# How does the strength of a cracked carrier plate respond?

A model glass carrier plate contains a straight through crack of length $2a$ = 1 mm. Take the plate as unbounded in its plane, homogeneous, isotropic and linear elastic, loaded slowly by a remote tension $\sigma$ normal to the crack. The crack faces are traction-free, and the cost of growth is the surface energy $\gamma$ per unit area of each face.

With Young's modulus $E$ and Poisson's ratio $\nu$, write $E'=E$ in plane stress and $E'=E/(1-\nu^2)$ in plane strain. Assume $E$ = 70 GPa, $\nu$ = 0.2 and $\gamma$ = 4 J/m², and start in plane stress.

**Question.** How does the model's failure stress respond to crack length, surface energy, stiffness, constraint and thickness, changed one at a time?

## The baseline

**Predict:** which grows faster with $a$, the released energy or the surface cost?

The Inglis–Westergaard solution gives the full opening at distance $x$ from the crack centre:

$$\delta(x)=\frac{4\sigma}{E'}\sqrt{a^2-x^2}.$$

Relaxing the traction on the crack line from $\sigma$ to zero, at fixed remote load, releases the potential energy per unit thickness

$$U=\frac12\int_{-a}^{a}\sigma\,\delta\,dx=\frac{\pi\sigma^2a^2}{E'}.$$

The two faces cost $4\gamma a$, so the release is quadratic and the cost linear. By Griffith's criterion, growth begins when $dU/da=4\gamma$:

$$\sigma_f=\sqrt{\frac{2E'\gamma}{\pi a}}.$$

At fixed stress $dU/da$ rises with $a$, so the crack keeps running and the plate fails. The baseline is $\sigma_f$ = 18.9 MPa. To first order, changes obey

$$\frac{\Delta\sigma_f}{\sigma_f}\approx\frac12\left(\frac{\Delta E'}{E'}+\frac{\Delta\gamma}{\gamma}-\frac{\Delta a}{a}\right).$$

## 1. Double the crack length

**Predict:** does the strength halve?

A longer crack releases more energy per unit advance, so the strength falls. Because $\sigma_f^2a$ stays constant, the factor is $1/\sqrt2$. The result is 13.4 MPa, a loss of 29.3%.

## 2. Lower the surface energy by 20%

**Predict** the sign and size.

Cheaper surface needs less released energy, so the strength falls, by 10% to first order. The full formula gives 16.9 MPa, a loss of 10.6%.

## 3. Raise the modulus by 20%

**Predict:** do failure stress and failure strain move together?

At a given stress, a stiffer plate opens less and releases less energy. The strength therefore rises, by 10% to first order. Calculation gives 20.7 MPa, a gain of 9.54%.

The remote failure strain, $\sigma_f/E'$, scales as $E'^{-1/2}$ and moves the other way: it falls by 8.71%.

## 4. Impose plane strain

**Predict:** does suppressing the thickness strain weaken the plate?

The constraint raises $E'$ and reduces the opening. At fixed $\gamma$ the strength rises, by $\nu^2/2$ = 2.0% to first order in $\nu^2$. The full factor $(1-\nu^2)^{-1/2}$ gives 19.3 MPa, a gain of 2.06%.

## 5. Double the thickness, keeping plane stress

**Predict:** is the thicker plate stronger?

Released energy and surface cost are both proportional to the thickness $t$, which cancels from their balance. The failure stress stays at 18.9 MPa, while the failure force per unit width, $\sigma_f t$, doubles.

Griffith's balance $dU/da=4\gamma$ gives the failure stress plotted against crack length, for the baseline ($E$ = 70 GPa, $\gamma$ = 4 J/m², plane stress) and for three separate changes: $\gamma$ lowered by 20%, $E$ raised by 20%, and plane strain with $\nu$ = 0.2. On logarithmic axes all four lines have slope $-1/2$, and doubling the crack moves the plate along the baseline from 18.9 to 13.4 MPa. Cheaper surface shifts the whole line down, a higher modulus shifts it up and plane strain raises it only slightly, while a thicker plate in plane stress stays on the baseline.

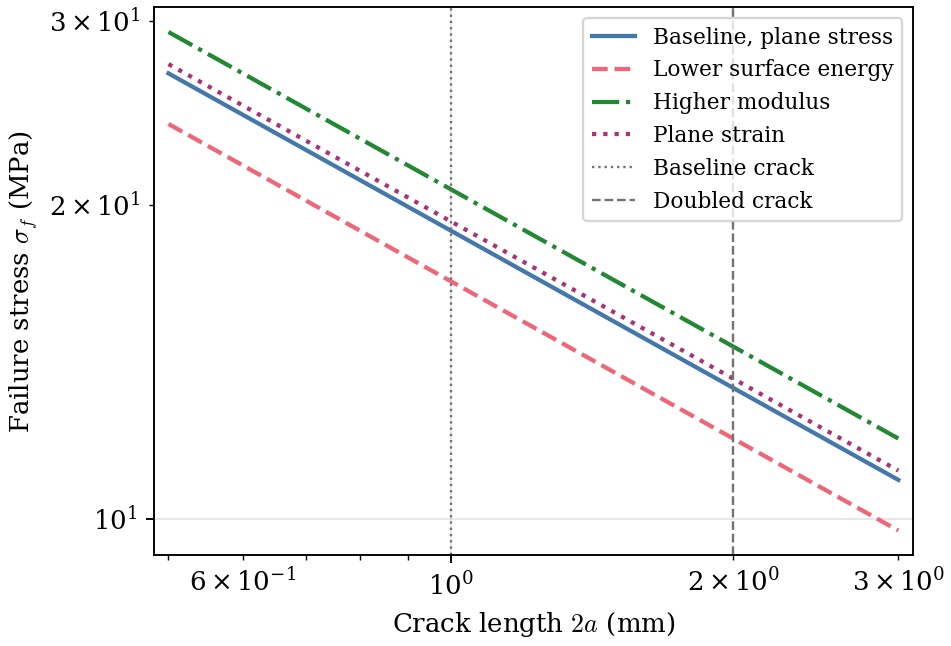

